\section*{Gain of a CMOS inverter at its switching threshold}

\textbf{Conventions.} A static inverter runs from a supply $V_{DD}$. The drains of its n-channel and p-channel transistors meet at the output, which carries no static load current, and each body is tied to its source. The threshold voltages are $V_{Tn}>0$ and, as a magnitude, $V_{Tp}>0$. The switching threshold $V_M$ is the input at which $V_{out}=V_{in}$. The overdrives at this point are
\begin{equation}
V_{on}=V_M-V_{Tn},\qquad V_{op}=V_{DD}-V_M-V_{Tp},
\label{ov}
\end{equation}
and both are taken as positive. In saturation each device follows the square law with channel-length modulation,
\begin{equation}
I=\frac{k}{2}\,V_{ov}^2\,(1+\lambda V),
\label{sq}
\end{equation}
where $V_{ov}$ is its overdrive, $k$ its current factor, $\lambda>0$ its modulation parameter and $V$ its drain-source voltage. For the p-channel device all voltages are counted from source to gate and from source to drain, so that $I$ and $V$ are positive.

\textbf{Result.} The small-signal gain at the switching threshold is
\begin{equation}
A_M=\left.\frac{dV_{out}}{dV_{in}}\right|_{V_M}
=-\frac{2\left(1/V_{on}+1/V_{op}\right)}
{\dfrac{\lambda_n}{1+\lambda_nV_M}+\dfrac{\lambda_p}{1+\lambda_p(V_{DD}-V_M)}} .
\label{full}
\end{equation}
To leading order in $\lambda_nV_M$ and $\lambda_p(V_{DD}-V_M)$ it becomes
\begin{equation}
A_0=-\frac{2}{\lambda_n+\lambda_p}\left(\frac{1}{V_{on}}+\frac{1}{V_{op}}\right).
\label{lead}
\end{equation}
At fixed overdrives neither form depends on a common factor in $k_n$ and $k_p$. For a matched pair, $A_M$ is the peak gain over all inputs at which both devices are saturated. The six problems prove these statements and apply them.

\subsection*{Problem 1: conductances at a given current}
Express the transconductance $g_m=\partial I/\partial V_{ov}$ and the output conductance $g_{ds}=\partial I/\partial V$ of a saturated device through its current.

\paragraph{Solution.} The answer is
\begin{equation}
g_m=\frac{2I}{V_{ov}},\qquad g_{ds}=\frac{\lambda I}{1+\lambda V}.
\label{g}
\end{equation}
Differentiating \eqref{sq} at fixed $V$ gives $g_m=kV_{ov}(1+\lambda V)$, which is $2I/V_{ov}$. Differentiating at fixed $V_{ov}$ gives $g_{ds}=\lambda kV_{ov}^2/2$. Since $kV_{ov}^2/2=I/(1+\lambda V)$, the second expression follows.

\subsection*{Problem 2: slope of the transfer curve}
Show that both devices are saturated at $V_M$, and find the slope of the transfer curve there.

\paragraph{Solution.} The slope is
\begin{equation}
\frac{dV_{out}}{dV_{in}}=-\frac{g_{mn}+g_{mp}}{g_{dsn}+g_{dsp}} .
\label{slope}
\end{equation}
A device is saturated when its drain-source voltage is at least its overdrive. At $V_{in}=V_{out}=V_M$ the n-channel device has the drain-source voltage $V_M$, which exceeds $V_M-V_{Tn}$ because $V_{Tn}>0$. The p-channel device has $V_{DD}-V_M$, which exceeds $V_{DD}-V_M-V_{Tp}$ because $V_{Tp}>0$. Both inequalities are strict, so by continuity they hold on an interval around $V_M$, and \eqref{sq} may be differentiated there.

Without load current the two device currents are equal, $I_n=I_p$. A rise $dV_{in}$ increases the n-channel overdrive and reduces the p-channel overdrive by the same amount. A rise $dV_{out}$ acts likewise on the two drain-source voltages. Hence
\begin{equation}
g_{mn}\,dV_{in}+g_{dsn}\,dV_{out}=-g_{mp}\,dV_{in}-g_{dsp}\,dV_{out}.
\end{equation}
Collecting terms gives \eqref{slope}. The denominator is positive, so the slope exists and is negative.

\subsection*{Problem 3: gain from overdrives and modulation parameters}
Derive \eqref{full} and \eqref{lead}, bound the difference between them, and show what a common current factor does.

\paragraph{Solution.} Let $\eta$ be the larger of $\lambda_nV_M$ and $\lambda_p(V_{DD}-V_M)$. Then
\begin{equation}
|A_0|<|A_M|\le(1+\eta)\,|A_0| .
\label{bound}
\end{equation}
At $V_M$ both devices carry the same current $I$. Inserting \eqref{g} into \eqref{slope} gives
\begin{equation}
A_M=-\frac{2I/V_{on}+2I/V_{op}}
{\dfrac{\lambda_nI}{1+\lambda_nV_M}+\dfrac{\lambda_pI}{1+\lambda_p(V_{DD}-V_M)}} .
\end{equation}
The current cancels, which proves \eqref{full}. Replacing the two factors $1+\lambda V$ by 1 gives \eqref{lead}.

For the bound, write $q_n=1+\lambda_nV_M$ and $q_p=1+\lambda_p(V_{DD}-V_M)$. Then
\begin{equation}
\frac{A_M}{A_0}=\frac{\lambda_n+\lambda_p}{\lambda_n/q_n+\lambda_p/q_p}
\end{equation}
is a weighted harmonic mean of $q_n$ and $q_p$. It lies between the smaller and the larger of them. The smaller exceeds 1 and the larger is $1+\eta$, which gives \eqref{bound}.

The current balance at the switching threshold reads
\begin{equation}
k_nV_{on}^2(1+\lambda_nV_M)=k_pV_{op}^2\left[1+\lambda_p(V_{DD}-V_M)\right].
\label{bal}
\end{equation}
Multiplying $k_n$ and $k_p$ by the same number leaves this equation unchanged, and with it $V_M$ and both overdrives. The current and all four conductances are multiplied by that number, and the gain stays the same. The ratio $k_n/k_p$ does matter, since it sets the overdrives through \eqref{bal}.

\subsection*{Problem 4: the peak for a matched pair}
Let $k_n=k_p$, $\lambda_n=\lambda_p=\lambda$ and $V_{Tn}=V_{Tp}=V_T$. Show that among all inputs at which both devices conduct in saturation, the gain has its largest magnitude at $V_M$.

\paragraph{Solution.} The switching threshold is $V_M=V_{DD}/2$. With $V_0=V_{DD}/2-V_T$, $u=V_{in}-V_{DD}/2$, $v=V_{out}-V_{DD}/2$ and
\begin{equation}
\Lambda=\frac{\lambda}{1+\lambda V_{DD}/2},
\end{equation}
the transfer curve and its slope are
\begin{equation}
v=-\frac{2V_0}{\Lambda}\,\frac{u}{V_0^2+u^2},\qquad
\frac{dv}{du}=-\frac{2}{\Lambda V_0}\,\frac{1-s}{(1+s)^2},\qquad s=\frac{u^2}{V_0^2}.
\label{curve}
\end{equation}
To prove this, note that the overdrives are $V_0+u$ and $V_0-u$, and that the modulation factors are $(1+\lambda V_{DD}/2)(1\pm\Lambda v)$. Equal currents require
\begin{equation}
(V_0+u)^2(1+\Lambda v)=(V_0-u)^2(1-\Lambda v).
\end{equation}
This equation is linear in $v$. Its solution is the first part of \eqref{curve}, and differentiation gives the second. At $u=0$ it yields $v=0$, so $V_{DD}/2$ is indeed the switching threshold.

Both devices conduct for $|u|<V_0$, that is, for $0\le s<1$. As $s$ grows in this range, $1-s$ falls and $(1+s)^2$ rises. The magnitude of the slope is therefore largest at $s=0$, where both devices are saturated by Problem 2. The peak value $-2/(\Lambda V_0)$ agrees with \eqref{full} for equal overdrives $V_0$.

\subsection*{Problem 5: effect of the current-factor ratio}
The supply, the thresholds and the modulation parameters are fixed, while $k_n/k_p$ is free. Find the smallest magnitude of $A_0$.

\paragraph{Solution.} With $S=V_{DD}-V_{Tn}-V_{Tp}>0$,
\begin{equation}
|A_0|\ge\frac{8}{(\lambda_n+\lambda_p)\,S},
\label{min}
\end{equation}
with equality at equal overdrives. Adding the two parts of \eqref{ov} eliminates $V_M$ and gives $V_{on}+V_{op}=S$. Then
\begin{equation}
\frac1{V_{on}}+\frac1{V_{op}}=\frac4S+\frac{(V_{on}-V_{op})^2}{V_{on}V_{op}\,S}.
\end{equation}
The last term is never negative and vanishes at $V_{on}=V_{op}$. Multiplication by $2/(\lambda_n+\lambda_p)$ gives \eqref{min}. Equation \eqref{bal} supplies a positive ratio $k_n/k_p$ for every positive pair of overdrives with sum $S$, so the minimum is reached.

\subsection*{Problem 6: a 3.3 V inverter}
A model inverter has $V_{DD}=$ 3.3 V, channel length $L=$ 0.5 $\mu$m and $\lambda=$ 0.1 V$^{-1}$ for both devices. Assumed are thresholds of magnitude 0.7 V, process factors $k'$ of 100 $\mu$A/V$^2$ (n-channel) and 40 $\mu$A/V$^2$ (p-channel), and widths $W$ of 2 $\mu$m and 5 $\mu$m, with $k=k'W/L$.

(a) Find the gain at $V_M$. (b) Find the output when the input lies 10 mV above $V_M$. (c) Repeat (a) with the p-channel width reduced to an assumed 2.5 $\mu$m.

\paragraph{Solution.} The gains are collected here; the derivation follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & matched & narrow p-channel \\
\hline
$V_M$ (V) & 1.65 & 1.49 \\
$V_{on}$ (V) & 0.950 & 0.793 \\
$V_{op}$ (V) & 0.950 & 1.11 \\
$I$ ($\mu$A) & 210 & 145 \\
$A_0$ & −21.1 & −21.6 \\
$A_M$ & −24.5 & −25.2 \\
\hline
\end{tabular}
\end{center}

(a) Both current factors equal 400 $\mu$A/V$^2$, so the pair is matched and Problem 4 applies. Each overdrive is $V_0=V_{DD}/2-V_T=$ 0.950 V. Equation \eqref{g} gives $g_m=$ 443 $\mu$A/V and $g_{ds}=$ 18.1 $\mu$A/V for each device. Their ratio, with a minus sign, is $A_M=$ −24.5. The leading form is $A_0=-2/(\lambda V_0)=$ −21.1. The ratio $A_M/A_0$ equals $1+\lambda V_{DD}/2=$ 1.165, the upper limit in \eqref{bound}. By Problem 4, $A_M$ is the peak gain of the saturated segment.

(b) Equation \eqref{curve} with $u=$ 10 mV gives $v=$ −245 mV, hence $V_{out}=$ 1.40 V. In the matched pair, saturation of both devices requires $-V_T\le v-u\le V_T$. Here $v-u=$ −255 mV, so the condition is met.

(c) The p-channel current factor is now 200 $\mu$A/V$^2$. The root of \eqref{bal} between $V_T$ and $V_{DD}-V_T$ is $V_M=$ 1.49 V. It is unique, because the left side of \eqref{bal} rises with $V_M$ in this interval and the right side falls. The overdrives follow from \eqref{ov} and the gains from \eqref{lead} and \eqref{full}. The magnitude of $A_0$ is larger than in the matched case, as \eqref{min} demands for unequal overdrives. Doubling both widths in either column doubles the current and leaves both gains unchanged.

How does the gain at the switching threshold change when only the p-channel width is varied? The plot shows $|A_M|$ and $|A_0|$ against this width, with the n-channel width held at 2 $\mu$m and the supply, thresholds, process factors, channel length and modulation parameters as above. Both magnitudes are smallest at the matched width of 5 $\mu$m, where $|A_0|$ touches the bound \eqref{min}, and both rise for narrower and wider p-channel devices.

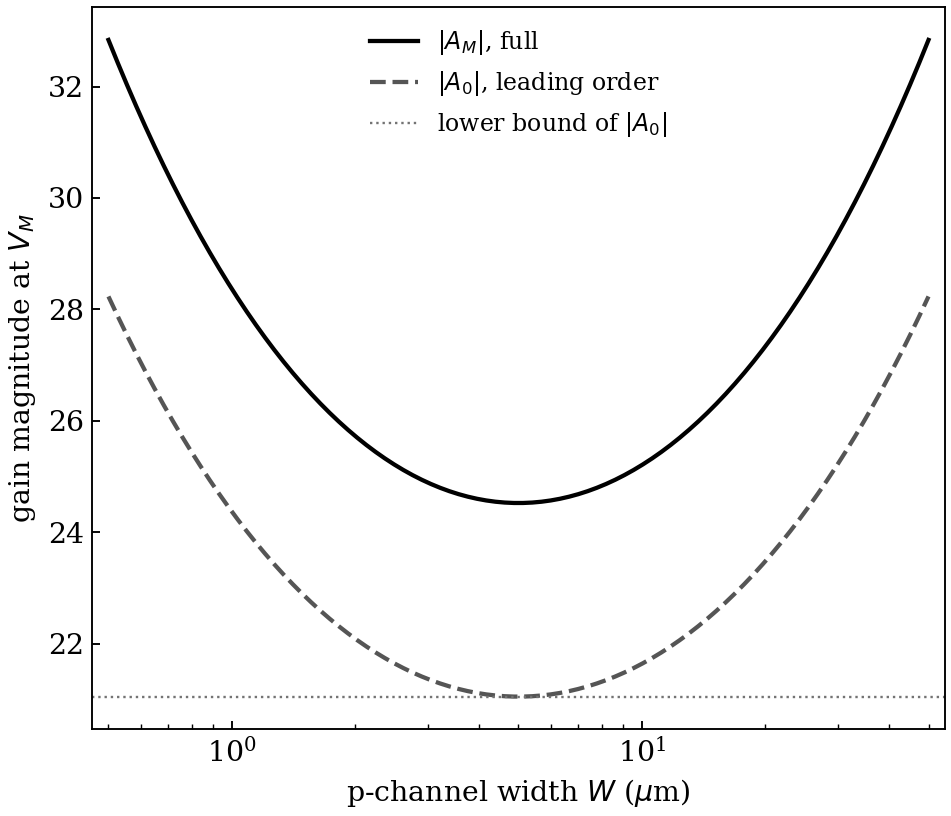

